# Pad pressure under wafer nanotopography: response to changed conditions

**Question.** A silicon wafer carries a front-surface height wave of amplitude 20 nm and wavelength 10 mm. A uniform back pressure pushes it against a polishing pad. In which direction, and by how much, does the pressure modulation on the pad change when one condition is altered?

## Premises

- The unloaded wafer has a flat back and a front height $s(x)=a\cos qx$, with $q=2\pi/\lambda$. The amplitude $a$ is half the peak-to-valley height. Heights and deflections count positive toward the pad.
- The wafer is a laterally unbounded Kirchhoff plate of thickness $h$: linear elasticity, small deflection, normals that stay straight and normal, no in-plane load. With $a\ll h$, its rigidity is taken as uniform.
- The pad is a flat Winkler foundation. It exerts a normal pressure $p$ equal to a constant stiffness $k$ times its local compression.
- The back pressure $P$ is uniform and the plate is in static equilibrium.
- Contact is complete. The pad cannot pull, so this requires $p\ge0$ everywhere.

## Rigidity of the wafer

Take a (001) wafer, with the wavevector at an angle $\theta$ to [100]. Bending produces a strain $\varepsilon$ along the wavevector. In the cubic axes the normal strains are $\varepsilon\cos^2\theta$ and $\varepsilon\sin^2\theta$, and the engineering shear strain is $\varepsilon\sin2\theta$. Zero stress normal to the plate fixes the third normal strain at $-\varepsilon C_{12}/C_{11}$. The cubic elastic energy density is then $M\varepsilon^2/2$, with

$$M=C_{11}-\frac{C_{12}^2}{C_{11}}+\frac{2C_{44}+C_{12}-C_{11}}{2}\,\sin^2 2\theta .$$

For a deflection $w(x)$, the strain at distance $z$ from the midplane is $\varepsilon=-zw''$. Integration over the thickness gives the energy per area $D(w'')^2/2$, with $D=Mh^3/12$.

## Pressure response

The pad compression is $w+s$. Force balance on the plate reads

$$D\,w''''=P-p,\qquad p=k\,(w+s).$$

Insert $w=P/k+w_1\cos qx$ and define the bending stiffness per area $B=Dq^4$. The cosine terms give $Bw_1=-k(w_1+a)$, so $w_1=-ak/(k+B)$. Hence $p=P+\delta p\cos qx$, with

$$\delta p=a\,\frac{kDq^4}{k+Dq^4}=akT,\qquad T=\frac{B}{k+B}. \tag{1}$$

Equivalently, $a/\delta p=1/k+1/B$: pad and wafer act as springs in series. The pad takes up the fraction $T$ of the height wave, and wafer bending takes up $1-T$. Pressure peaks on the crests.

- Long waves, $B\ll k$: $w_1\to-a$. Bending flattens the front, and $\delta p\simeq aDq^4$.
- Short waves, $B\gg k$: $w_1\to0$. The wave meets the full pad stiffness, and $\delta p\simeq ak$.
- Crossover, $B=k$: $\lambda_c=2\pi(D/k)^{1/4}$.

Complete contact requires $\delta p\le P$.

## Reference case

The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The assumed model parameters are $h$ = 0.775 mm, $k$ = 0.2 kPa/nm and $P$ = 30 kPa, with the wavevector along [110]. All results below belong to this model.

- $M$ = 170 GPa and $D$ = 6.58 N m.
- $B$ = 1.03 kPa/nm, so $B/k$ = 5.13 and $T$ = 0.837.
- $\lambda_c$ = 15.0 mm, so the given wave lies on the short side of the crossover.
- $\delta p$ = 3.35 kPa, below $P$.

For mental estimates use $B/k\approx5$ and $T\approx5/6$.

## Rules for predicting a change

**Small changes.** The logarithmic differential of (1) is

$$d\ln\delta p=d\ln a+T\,d\ln k+(1-T)\,(d\ln M+3\,d\ln h-4\,d\ln\lambda). \tag{2}$$

The softer spring carries the larger weight. In the reference case the exponents are 0.837 for $k$, 0.490 for $h$ and −0.653 for $\lambda$.

**Finite changes.** At fixed $a$, let $k\to fk$ and $B\to gB$. Adding the new compliances gives the ratio of new to old pressure amplitude,

$$R=\frac{1}{T/f+(1-T)/g}\le f^{\,T}g^{\,1-T}, \tag{3}$$

where $T$ is the value before the change. The right side is the power law that follows from (2) with frozen exponents. It is an upper bound, because a weighted harmonic mean cannot exceed the corresponding geometric mean.

## The changes

### 1. Height amplitude doubled

*Reasoning.* Neither stiffness contains $a$, so $\delta p$ doubles while contact remains complete.

*Calculation.* $\delta p$ = 6.69 kPa. The troughs reach zero pressure at $a=P/(kT)$ = 179 nm, the largest amplitude that (1) covers.

### 2. Back pressure doubled

*Reasoning.* A uniform load compresses a linear pad uniformly and bends nothing. No change in $\delta p$ is expected.

*Calculation.* $P$ is absent from (1). The relative modulation $\delta p/P$ falls from 11.2 % to 5.58 %.

### 3. Pad twice as stiff

*Reasoning.* The pad is the softer spring, so $\delta p$ follows most of the increase. The wafer also bends more, which keeps the factor below 2. The power law gives 1.79.

*Calculation.* With $f=2$ and $g=1$, $R$ = 1.72. Further stiffening approaches the ceiling $aB$ = 20.5 kPa. This is below $P$, so contact stays complete for any $k$.

### 4. Wafer half as thick

*Reasoning.* $B\propto h^3$, so $B/k$ falls to about 5/8 and the wafer becomes the softer spring. $T$ drops from about 5/6 to about 2/5, and $\delta p$ should roughly halve.

*Calculation.* With $f=1$ and $g=1/8$, $R$ = 0.467. The power law gives 0.712 and understates the drop, because the weight $1-T$ grows during the change.

### 5. Wavelength doubled

*Reasoning.* $B\propto\lambda^{-4}$, so $B/k$ falls to about 1/3 and $T$ to about 1/4. The wave has passed the crossover. The drop should exceed that of change 4, leaving about 3/10 of the amplitude.

*Calculation.* With $f=1$ and $g=1/16$, $R$ = 0.290.

### 6. Wavevector turned to [100]

*Reasoning.* For silicon $2C_{44}+C_{12}-C_{11}>0$, so $M$ is smaller along [100], by about a sixth. This enters (2) with a weight of about a sixth. Expect a decrease of about 3 %.

*Calculation.* $M$ = 141 GPa, $g$ = 0.831 and $R$ = 0.968.

### 7. Back held flat by a rigid carrier

*Reasoning.* At the same mean pressure, bending is now suppressed. The pad must take up the sixth of the wave that the wafer absorbed, so $\delta p$ rises by about a fifth.

*Calculation.* The limit $g\to\infty$ gives $\delta p=ak$ and $R=1/T$ = 1.20.

### 8. Change 3 repeated for a long wave

*Reasoning.* At $\lambda$ = 40 mm, $T$ is 0.0196. The wafer is now much the softer spring, so doubling $k$ should add about $T/2$, or 1 %.

*Calculation.* $\delta p$ goes from 78.5 Pa to 79.3 Pa, a factor of 1.010.

The curves for the reference pad and the twice-as-stiff pad merge at long waves, where $\delta p\simeq aDq^4$, in this plot of $\delta p$ against $\lambda$ at $a$ = 20 nm with the wavevector along [110]. At short waves it is the half-thickness wafer that joins the reference curve, and both level off at the rigid-carrier value $ak$ = 4 kPa. The pad thus sets the modulation well below the crossover, $\lambda_c$ = 15.0 mm in the reference case, and the wafer sets it well above.

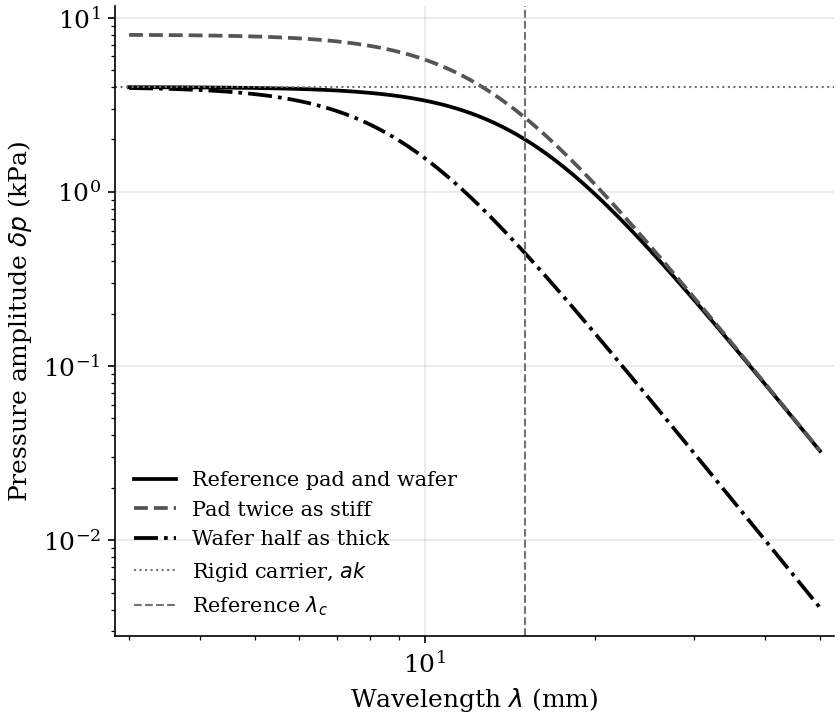

## Consequence for a polished film

Let the front carry a thin, stress-free film of initially uniform thickness. The film is not polished through and leaves $D$ unchanged. Assume Preston's law: the local removal rate is $K_PVp$, with uniform coefficient $K_P$ and sliding speed $V$.

Crests then polish faster than troughs. By (1), the current height amplitude $A(t)$ obeys

$$\frac{dA}{dt}=-K_PV\,kT\,A,\qquad A(0)=a .$$

The mean depth removed is $\ell=K_PVPt$. The height lost from the wave appears as a variation in film thickness, thinnest over the crests, of amplitude

$$\Delta=a-A=a\left[1-\exp\!\left(-\frac{kT\ell}{P}\right)\right]. \tag{4}$$

The table uses an assumed mean removal of $\ell$ = 100 nm. Every row satisfies $\delta p<P$.

| Case | $\delta p$ (kPa) | Ratio to reference | $\Delta$ (nm) |
|---|---|---|---|
| Reference | 3.35 | 1 | 8.55 |
| 1. Amplitude doubled | 6.69 | 2 | 17.1 |
| 2. Back pressure doubled | 3.35 | 1 | 4.87 |
| 3. Pad stiffness doubled | 5.76 | 1.72 | 12.3 |
| 4. Thickness halved | 1.56 | 0.467 | 4.58 |
| 5. Wavelength doubled | 0.971 | 0.290 | 2.99 |
| 6. Wavevector along [100] | 3.24 | 0.968 | 8.34 |
| 7. Rigid carrier | 4 | 1.20 | 9.73 |

At fixed $a$, $P$ and $\ell$, (4) increases with $kT$. In changes 3 to 7, $\Delta$ therefore moves in the same direction as $\delta p$: a stiffer contact levels the surface faster and prints more of the wave into the film thickness.

Doubling $P$ leaves $\delta p$ unchanged but halves the time needed to remove $\ell$. With $y=kT\ell/P$ taken at the reference pressure, (4) shows that $\Delta$ is multiplied by $1/(1+e^{-y/2})$. This factor lies between 1/2 and 1, and here it equals 0.569.